# Appendix: Zero-temperature charge noise of an adiabatic pump

## 1. Premises and statement

A scatterer is joined to leads that together carry a finite number of channels. The electrons do not interact, and spin is counted as part of the channel index. The matrix $P\equiv P_\alpha$ projects on the channels of lead $\alpha$, and $\operatorname{tr}$ is the trace over channels. The incoming fields form a column $\psi(t)$, normalised so that $\psi_j^\dagger\psi_j$ is the particle flux in channel $j$. Three premises are used throughout.

1. **Periodic drive.** The scattering matrix $S(t)$ is unitary, smooth and periodic, with period $\tau=2\pi/\omega$. We take $\omega>0$ except where the reversed cycle is discussed.
2. **Adiabatic scattering.** $S(t)$ is the matrix of the frozen scatterer at the Fermi energy $\mu$, and its energy dependence is dropped, so that $\psi_{\rm out}(t)=S(t)\psi(t)$. The spectrum of each channel is taken as linear and unbounded on both sides of $\mu$.
3. **Cold, unbiased reservoirs.** All incoming channels are filled up to the same $\mu$ at temperature $T=0$.

Define

$$A(t)=S^\dagger(t)\,P\,S(t)=\sum_{n=-\infty}^{\infty}A_n\,e^{-in\omega t},\qquad A_n=\frac1\tau\int_0^\tau A(t)\,e^{in\omega t}\,dt. \tag{1}$$

The matrix $A(t)$ projects on those incoming amplitudes that leave through lead $\alpha$ at time $t$. It is Hermitian, so $A_{-n}=A_n^\dagger$.

Let $Q$ be the net number of particles delivered to lead $\alpha$ during $M$ cycles. The variance per cycle is the growth rate $V=\lim_{M\to\infty}\operatorname{Var}Q/M$. The result to be derived is

$$\boxed{\;V=\sum_{n=1}^{\infty}n\,\operatorname{tr}\!\left(A_nA_n^\dagger\right)\;} \tag{2}$$

The sum converges because the Fourier coefficients of a smooth periodic function fall faster than any power of $n$. The first derivation integrates the current correlator in the time domain. The second decomposes the Fermi sea into independent trials and adds their variances.

## 2. First route: the current correlator in time

### The observable

The net particle current into lead $\alpha$ is the outgoing flux minus the incoming flux. By premise 2,

$$J(t)=\psi_{\rm out}^\dagger P\,\psi_{\rm out}-\psi^\dagger P\,\psi=\psi^\dagger(t)\,B(t)\,\psi(t),\qquad B(t)=A(t)-P.$$

Normal ordering changes $J$ by a c-number, which drops out of the variance. We count with a smooth window

$$f(t)=g\!\left(\frac{t}{M\tau}\right),\qquad \int g(x)^2\,dx=1,$$

where $g$ is real, smooth and of compact support. The normalisation gives $\int f^2dt=M\tau$, the value for a rectangular window of $M$ cycles. Then

$$Q=\int f(t)\,J(t)\,dt=\int\psi^\dagger(t)\,X(t)\,\psi(t)\,dt,\qquad X(t)=f(t)B(t).$$

### Contractions

Measure frequencies $\nu$ from $\mu/\hbar$ and write $\psi_j(t)=(2\pi)^{-1/2}\int c_j(\nu)e^{-i\nu t}d\nu$, with $\{c_j(\nu),c_k^\dagger(\nu')\}=\delta_{jk}\delta(\nu-\nu')$. Modes with $\nu<0$ are filled and modes with $\nu>0$ are empty. With $s=t-t'$ and a convergence factor $e^{-\eta|\nu|}$, both contractions reduce to the same integral:

$$\langle\psi_j^\dagger(t)\psi_k(t')\rangle=\langle\psi_j(t)\psi_k^\dagger(t')\rangle=\delta_{jk}\int_0^\infty\frac{d\nu}{2\pi}\,e^{-\nu(\eta+is)}=\frac{\delta_{jk}}{2\pi(\eta+is)}. \tag{3}$$

The Fermi sea is a Gaussian state, so Wick's theorem applies. The connected part of $\langle Q^2\rangle$ contains one contraction of each kind, and their Kronecker symbols close the channel indices into a trace:

$$\operatorname{Var}Q=\frac1{4\pi^2}\iint dt\,dt'\,\frac{\operatorname{tr}[X(t)X(t')]}{[\eta+i(t-t')]^2}. \tag{4}$$

To remove the singularity at $t=t'$, use

$$\operatorname{tr}[X(t)X(t')]=\tfrac12\operatorname{tr}X(t)^2+\tfrac12\operatorname{tr}X(t')^2-\tfrac12\operatorname{tr}[X(t)-X(t')]^2 .$$

The first two terms each depend on a single time. They contribute nothing, because $\int_{-\infty}^\infty(\eta+is)^{-2}ds=0$ for $\eta>0$. The third term vanishes as $s^2$ at $s=0$, and $|\eta+is|^{-2}\le s^{-2}$. Dominated convergence therefore allows $\eta\to0$, where the kernel becomes $-1/s^2$:

$$\operatorname{Var}Q=\frac1{8\pi^2}\iint dt\,dt'\,\frac{\operatorname{tr}[X(t)-X(t')]^2}{(t-t')^2}. \tag{5}$$

### The long-time limit

The right side of (5) is the square of a norm of the two-time function $X(t)-X(t')$. Since $P$ is constant, this function splits as

$$X(t)-X(t')=f(t)\,[A(t)-A(t')]+[f(t)-f(t')]\,B(t').$$

The squared norm of the second part is at most

$$\frac{\max_t\operatorname{tr}B(t)^2}{8\pi^2}\iint dx\,dx'\,\frac{[g(x)-g(x')]^2}{(x-x')^2}.$$

This is finite and independent of $M$, because the scale $M\tau$ cancels between the measure and the denominator. The squared norm of the first part is

$$\frac1{8\pi^2}\int K(t)\,f(t)^2\,dt,\qquad K(t)=\int_{-\infty}^{\infty}\frac{\operatorname{tr}[A(t+s)-A(t)]^2}{s^2}\,ds .$$

The function $K$ is bounded and periodic, while $f$ varies on the scale $M\tau$. Hence $M^{-1}\int Kf^2\,dt$ tends to $\int_0^\tau K\,dt$. By the triangle inequality the second part changes the norm by a bounded amount, so it changes $\operatorname{Var}Q$ by at most $O(\sqrt M)$. Dividing by $M$ gives

$$V=\frac1{8\pi^2}\int_0^\tau dt\int_{-\infty}^{\infty}ds\,\frac{\operatorname{tr}[A(t+s)-A(t)]^2}{s^2}, \tag{6}$$

whatever the shape $g$ of the window.

### Fourier evaluation

The difference $A(t+s)-A(t)$ has the Fourier coefficients $A_n(e^{-in\omega s}-1)$. Parseval's theorem gives

$$\int_0^\tau\operatorname{tr}[A(t+s)-A(t)]^2\,dt=\tau\sum_{n=-\infty}^{\infty}4\sin^2\!\left(\frac{n\omega s}{2}\right)\operatorname{tr}(A_nA_n^\dagger).$$

All terms are non-negative, so the sum may be integrated term by term. From $\int_{-\infty}^\infty x^{-2}\sin^2x\,dx=\pi$,

$$\int_{-\infty}^\infty\frac{4\sin^2(n\omega s/2)}{s^2}\,ds=2\pi|n|\omega .$$

With $\omega\tau=2\pi$, equation (6) becomes

$$V=\frac12\sum_{n=-\infty}^{\infty}|n|\operatorname{tr}(A_nA_n^\dagger).$$

The terms $n$ and $-n$ are equal, since $A_{-n}=A_n^\dagger$ and the trace is cyclic. This is (2).

## 3. Second route: independent trials on the Floquet ladder

### Ladders

Take the fields antiperiodic over the time $M\tau$. The allowed frequencies, measured from $\mu/\hbar$, are then the half-odd multiples of $\omega/M$, and none lies at the Fermi level. The drive connects frequencies that differ by a multiple of $\omega$. The modes therefore fall into $M$ uncoupled ladders

$$\nu_m=\nu_0+m\omega,\qquad 0<\nu_0<\omega,\qquad m\in\mathbb Z .$$

On each ladder the rungs $m\le-1$ are filled and the rungs $m\ge0$ are empty. Let $\Pi$ project on the filled rungs.

Write $S(t)=\sum_nS_ne^{-in\omega t}$. By premise 2 the outgoing amplitudes on a ladder are $c^{\rm out}_m=\sum_lS_{m-l}\,c_l$, where $c_l$ is the column of incoming annihilation operators on rung $l$. These relations do not contain $\nu_0$. The $M$ ladders are thus independent and identical, and $V$ equals the variance contributed by one of them.

The incoming number in lead $\alpha$ is sharp, because every incoming mode is either filled or empty. The fluctuations of $Q$ are those of the outgoing number,

$$\sum_jc_j^{{\rm out}\,\dagger}P\,c_j^{\rm out}=\sum_{m,l}c_m^\dagger\,\mathcal A_{ml}\,c_l,\qquad \mathcal A_{ml}=\sum_jS_{j-m}^\dagger P\,S_{j-l}=A_{m-l}. \tag{7}$$

The last equality is the convolution theorem applied to (1). Unitarity of $S$ gives $A(t)^2=A(t)$, so the operator $\mathcal A$ on the ladder is a projector as well.

### The filled block

Split the action of $\mathcal A$ on filled states into the part that stays in the filled subspace and the part that leaves it:

$$\mathcal C=\Pi\mathcal A\Pi,\qquad \mathcal H=(1-\Pi)\mathcal A\Pi .$$

From $\mathcal A^2=\mathcal A$ and $\Pi^2=\Pi$,

$$\mathcal H^\dagger\mathcal H=\Pi\mathcal A(1-\Pi)\mathcal A\Pi=\mathcal C-\mathcal C^2. \tag{8}$$

The blocks of $\mathcal H$ are $A_{m-l}$ with $m\ge0$ and $l\le-1$. A given difference $m-l=n\ge1$ occurs for the $n$ pairs with $l=-1,\dots,-n$, and no difference $n\le0$ occurs. With $\operatorname{Tr}$ the trace over rungs and channels,

$$\operatorname{Tr}\mathcal H^\dagger\mathcal H=\sum_{m\ge0}\,\sum_{l\le-1}\operatorname{tr}\!\left(A_{m-l}^\dagger A_{m-l}\right)=\sum_{n=1}^\infty n\operatorname{tr}(A_nA_n^\dagger). \tag{9}$$

This is finite, so $\mathcal C-\mathcal C^2$ is a compact operator. Its eigenspaces of non-zero eigenvalue are finite-dimensional and invariant under $\mathcal C$, and on its kernel $\mathcal C$ is a projector. The filled subspace therefore has an orthonormal basis $|k\rangle$ with

$$\mathcal C|k\rangle=p_k|k\rangle,\qquad 0\le p_k\le1 .$$

A unitary change of basis among filled orbitals leaves a Slater determinant unchanged up to a phase. The Fermi sea can thus be described as the state with one particle in each $|k\rangle$.

### Reduction to two-dimensional problems

If $p_k$ is 0 or 1, equation (8) gives $\mathcal H|k\rangle=0$. Then $|k\rangle$ is an eigenvector of $\mathcal A$, and its particle adds a fixed amount to the count. For every other $k$ define

$$|\tilde k\rangle=\frac{\mathcal H|k\rangle}{s_k},\qquad s_k=\sqrt{p_k(1-p_k)} .$$

These partners lie in the empty subspace, and by (8) they are orthonormal. By construction $\mathcal A|k\rangle=p_k|k\rangle+s_k|\tilde k\rangle$. Applying $\mathcal A$ once more and using $\mathcal A^2=\mathcal A$ gives $\mathcal A|\tilde k\rangle=s_k|k\rangle+(1-p_k)|\tilde k\rangle$. The plane spanned by $|k\rangle$ and $|\tilde k\rangle$ is therefore invariant, and in it

$$\mathcal A=\begin{pmatrix}p_k&s_k\\ s_k&1-p_k\end{pmatrix}.$$

This matrix projects on the vector $\sqrt{p_k}\,|k\rangle+\sqrt{1-p_k}\,|\tilde k\rangle$. The plane holds one particle, in the state $|k\rangle$, and by the Born rule that particle leaves through lead $\alpha$ with probability $p_k$.

Different planes are orthogonal, the Fermi sea is a product over them, and the count (7) is a sum of commuting terms, one for each plane. The states orthogonal to all the $|k\rangle$ and $|\tilde k\rangle$ form an invariant empty subspace and add nothing. Up to a constant, the count is thus a sum of independent Bernoulli trials with success probabilities $p_k$.

The infinite constant is removed by subtracting from each trial its more probable outcome. The probabilities of the less probable outcomes have a finite sum, since $\min(p_k,1-p_k)\le2p_k(1-p_k)$. By the Borel–Cantelli lemma, finitely many trials deviate with probability one, and the subtracted count is a well-defined integer. Variances of independent trials add, so

$$V=\sum_kp_k(1-p_k)=\operatorname{Tr}(\mathcal C-\mathcal C^2). \tag{10}$$

Equations (8) and (9) turn this into (2). The weight $n$ is the number of filled rungs from which absorption of $n$ quanta leads to an empty rung.

## 4. What each route assumes

Both routes use premises 1 to 3, but they use them at different steps, and each adds its own definition of a long measurement.

| | First route | Second route |
|---|---|---|
| Adiabatic scattering | makes the current local in time | makes the blocks depend on $m-l$ and the ladders identical |
| Common $\mu$ | makes the contractions (3) the same in every channel | gives the same filled rungs in all channels |
| Property of the state | Gaussian, for Wick's theorem | a Slater determinant, for $\Pi^2=\Pi$ |
| Property of $A$ | Hermitian | Hermitian and idempotent |
| Long measurement | smooth window of growing width | antiperiodic fields over $M$ periods |
| Infinite sea | convergence factor and normal ordering | subtraction of a constant from the count |
| Outcome | the second cumulant | the whole distribution, up to a shift |

The agreement of the results shows that the two definitions of a long measurement give the same growth rate.

The second route needs $T=0$ in (8), since thermal occupation numbers do not form a projector. The first route uses $T=0$ through the contractions (3), and Wick's theorem also holds for a thermal state. It therefore gives the correction for $T>0$. With the Fermi function $n_F$, the product of the two contractions has the Fourier transform

$$\Phi(\Omega)=\int\frac{d\nu}{2\pi}\,n_F(\nu)\,[1-n_F(\nu+\Omega)]=\frac1{2\pi}\,\frac{\Omega}{1-e^{-\hbar\Omega/k_BT}} .$$

As $M$ grows, the spectrum of $X$ concentrates at the harmonics $n\omega$, and each contributes $\tau\,\Phi(n\omega)\operatorname{tr}(B_nB_n^\dagger)$ per cycle. Here $B_n=A_n$ for $n\ne0$ and $B_0=A_0-P$. Pairing $n$ with $-n$ and writing $\theta=\hbar\omega/k_BT$,

$$V_T=\frac{\operatorname{tr}B_0^2}{\theta}+\sum_{n=1}^\infty n\coth\!\left(\frac{n\theta}2\right)\operatorname{tr}(A_nA_n^\dagger). \tag{11}$$

Since $\coth(x/2)-1=2/(e^x-1)$ decreases with $x$,

$$0\le V_T-V\le\frac{\operatorname{tr}B_0^2}{\theta}+\frac{2}{e^\theta-1}\,V.$$

Equation (2) is thus the limit of $V_T$ for $k_BT/\hbar\omega\to0$. Its relative error is small when both $\theta\gg1$ and $\theta V\gg\operatorname{tr}B_0^2$.

## 5. Consequences

**Dependence on frequency.** Let $S$ be a fixed function of the phase $\omega t$. The $A_n$ then do not depend on the rate of the drive. Reversing the cycle exchanges $A_n$ and $A_n^\dagger$ and leaves $V$ unchanged. Define the one-sided zero-frequency noise power $W$ as twice the growth rate in time of the variance of the charge. With $e$ the elementary charge,

$$W=\frac{2e^2}{\tau}\,V=\frac{e^2|\omega|}{\pi}\sum_{n=1}^\infty n\operatorname{tr}(A_nA_n^\dagger), \tag{12}$$

which is linear in $|\omega|$.

**Noiseless cycles.** Every term of (2) is non-negative, so $V=0$ if and only if $A_n=0$ for all $n\ne0$, that is, if and only if $A$ is constant. Introduce the Hermitian energy-shift matrix $\mathcal E=i\hbar\dot SS^\dagger$. Then $\dot S=-i\mathcal ES/\hbar$, and

$$\dot A=\frac i\hbar\,S^\dagger[\mathcal E,P]\,S .$$

The noise in lead $\alpha$ therefore vanishes if and only if $\mathcal E$ has, at all times, no matrix elements between lead $\alpha$ and the other leads. Mixing within lead $\alpha$, or among the other leads, is allowed.

**Quantisation.** Under premises 1 to 3 the mean number delivered per cycle is given by the Büttiker–Thomas–Prêtre formula,

$$\bar Q=\frac1{2\pi\hbar}\int_0^\tau\operatorname{tr}(P\mathcal E)\,dt. \tag{13}$$

If $A$ is constant, $U(t)=S(t)S^\dagger(0)$ commutes with $P$, and its block $U_\alpha$ in lead $\alpha$ is unitary and periodic. Equation (13) becomes $\bar Q=(i/2\pi)\oint d\ln\det U_\alpha$, which is an integer. A noiseless cycle thus transfers a whole number of particles.

## 6. The two-barrier resonant pump

### Model and cycle

Consider a model of one spinless level between two barriers, each leading to a single-channel lead. The level lies at energy $\varepsilon_d$ above $\mu$ and has partial widths $\Gamma_L,\Gamma_R>0$. Its Breit–Wigner scattering matrix at the Fermi energy is

$$S=1+\frac{i\,ww^{\mathsf T}}{D},\qquad w=\begin{pmatrix}\sqrt{\Gamma_L}\\ \sqrt{\Gamma_R}\end{pmatrix},\qquad D=\varepsilon_d-\frac i2(\Gamma_L+\Gamma_R).$$

Take $\alpha=L$ and set

$$\gamma=\sqrt{\Gamma_L\Gamma_R},\qquad z=\frac{\varepsilon_d+\tfrac i2(\Gamma_L-\Gamma_R)}{\gamma},\qquad \rho=1+|z|^2 .$$

Then $S_{LL}=\gamma z/D$, $S_{LR}=i\gamma/D$ and $|D|^2=\gamma^2\rho$, so

$$A=\frac1\rho\begin{pmatrix}|z|^2&iz^*\\-iz&1\end{pmatrix}. \tag{14}$$

The transmission probability is $1/\rho$, and $z=0$ is the point of full transmission. Encircle this point with the cycle

$$\varepsilon_d=a\gamma\cos\varphi,\qquad \Gamma_{L,R}=\gamma\left(\sqrt{1+b^2\sin^2\varphi}\pm b\sin\varphi\right),\qquad \varphi=\omega t,$$

where $a$, $b$ and $\gamma$ are positive constants. The level sinks through $\mu$ while the left barrier is the more open one and rises while the right one is. Premise 2 is imposed by taking $\hbar\omega/\gamma\to0$ at fixed $a$ and $b$. With $u=\sqrt{1+a^2}$ and $v=\sqrt{1+b^2}$,

$$z=a\cos\varphi+ib\sin\varphi,\qquad \rho=u^2\cos^2\varphi+v^2\sin^2\varphi,$$

and summing two geometric series verifies that

$$\frac1\rho=\frac1{uv}\sum_{k=-\infty}^\infty r^{|k|}e^{2ik\varphi},\qquad r=\frac{v-u}{v+u}. \tag{15}$$

In (13) the phase of $D$ drops out, because $D$ stays in the lower half-plane and does not wind. The mean number $N=-\bar Q$ pumped from left to right per cycle is

$$N=\frac1{2\pi}\oint\frac{\operatorname{Im}(z^*dz)}{\rho}=\frac{ab}{2\pi}\int_0^{2\pi}\frac{d\varphi}\rho=\frac{ab}{uv}. \tag{16}$$

### Variance from the double integral

Let primes mark values at a second phase $\varphi'$. Equation (14) gives $\operatorname{tr}(A-A')^2=2|z-z'|^2/\rho\rho'$, and on the ellipse

$$2|z-z'|^2=4\sin^2\!\left(\frac{\varphi-\varphi'}2\right)\left[a^2+b^2+(b^2-a^2)\cos(\varphi+\varphi')\right].$$

Fold the infinite integral in (6) onto one period with $\sum_l(x+2\pi l)^{-2}=1/[4\sin^2(x/2)]$. The squared sines cancel, leaving

$$V=\frac1{8\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}\frac{a^2+b^2+(b^2-a^2)\cos(\varphi+\varphi')}{\rho\rho'}\,d\varphi\,d\varphi' .$$

The cosine term integrates to zero, since it changes sign under $\varphi\to\varphi+\pi$ while $\rho$ does not. The mean of $1/\rho$ is $1/uv$, so

$$V=\frac{a^2+b^2}{2(1+a^2)(1+b^2)}. \tag{17}$$

### Variance from the harmonics

Inserting (15) in (14) gives

$$A_{2k}=\frac{r^k}{uv}\begin{pmatrix}-1&0\\0&1\end{pmatrix}\quad(k\ge1),\qquad A_{2k+1}=\frac{i\,r^k}{u+v}\begin{pmatrix}0&b/v+a/u\\ b/v-a/u&0\end{pmatrix}\quad(k\ge0).$$

The sum (2) is then

$$V=\frac{4}{u^2v^2}\,\frac{r^2}{(1-r^2)^2}+\frac{2\,(a^2/u^2+b^2/v^2)}{(u+v)^2}\,\frac{1+r^2}{(1-r^2)^2}.$$

With $1-r^2=4uv/(u+v)^2$ this reduces to $(u^2+v^2-2)/2u^2v^2$, which is (17).

For a circle, $a=b$, the ratio $r$ vanishes. The harmonics with $n\ge2$ are then zero and $A_1$ has a single non-zero entry. The operator $\mathcal H$ has rank one, so each cycle contains one uncertain trial, and $V=N(1-N)$.

The variance merges with the deficit $1-N$ from one particle per cycle only when both amplitudes are large, as the plot of these two quantities against $a$ shows for the assumed values $b=1$ and $b=10$. For $b=1$ the variance (17) stays at $1/4$ for every $a$, below the deficit from (16), which levels off at 0.293. For $b=10$ the two curves join as $a$ grows and level off together near $1/(2v^2)=0.00495$.

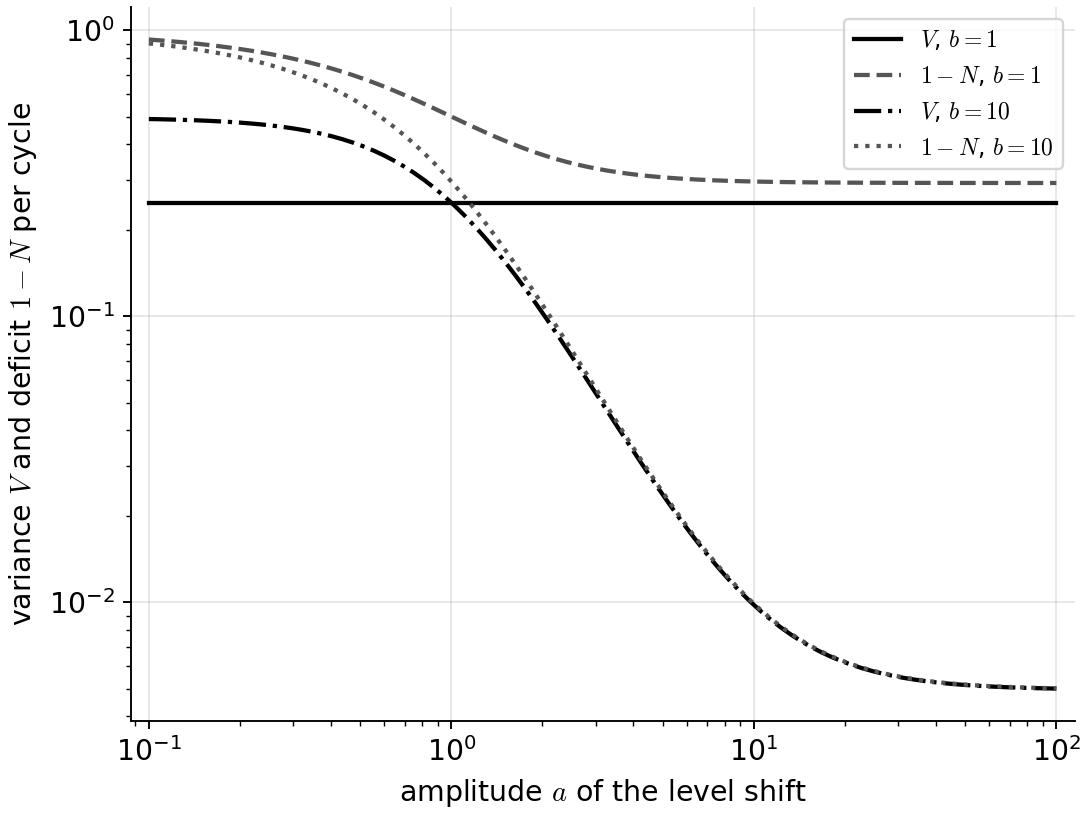

### Approach to quantisation

Equations (16) and (17) combine to

$$V=\frac12\left(1-N^2-\frac1{u^2v^2}\right).$$

Since $u^2v^2-(1+ab)^2=(a-b)^2\ge0$, we have $0<1/uv\le1-N$. Hence

$$N\le\frac{V}{1-N}<\frac{1+N}2, \tag{18}$$

with equality on the left for the circle. When $a$ and $b$ both grow, $N\to1$ and both bounds tend to 1. In this family of cycles the variance per cycle therefore approaches the deficit $1-N$ from one particle per cycle. The table gives the model's values for assumed amplitudes $a$ and $b$.

| $a$ | $b$ | $N$ | $V$ | $V/(1-N)$ |
|---|---|---|---|---|
| 1 | 1 | 0.5000 | 0.250 | 0.500 |
| 3 | 3 | 0.9000 | 0.0900 | 0.900 |
| 10 | 3 | 0.9440 | 0.0540 | 0.963 |
| 10 | 10 | 0.9901 | 0.00980 | 0.990 |
| 30 | 10 | 0.9945 | 0.00549 | 0.996 |

For the circle in the fourth row, driven at an assumed frequency $\omega/2\pi$ of 1 GHz, the model carries a current of magnitude $eN/\tau$ equal to 159 pA. Its zero-temperature noise power (12) is 5.03 × 10⁻³¹ A²/Hz. For a circle $\operatorname{tr}B_0^2=2/u^4$, so (11) becomes $V_T=V\coth(\theta/2)+2/(\theta u^4)$. At a temperature of 10 mK, where $\theta$ is 4.80, this gives a variance per cycle of 0.0100, which exceeds the zero-temperature value by 2.1 percent.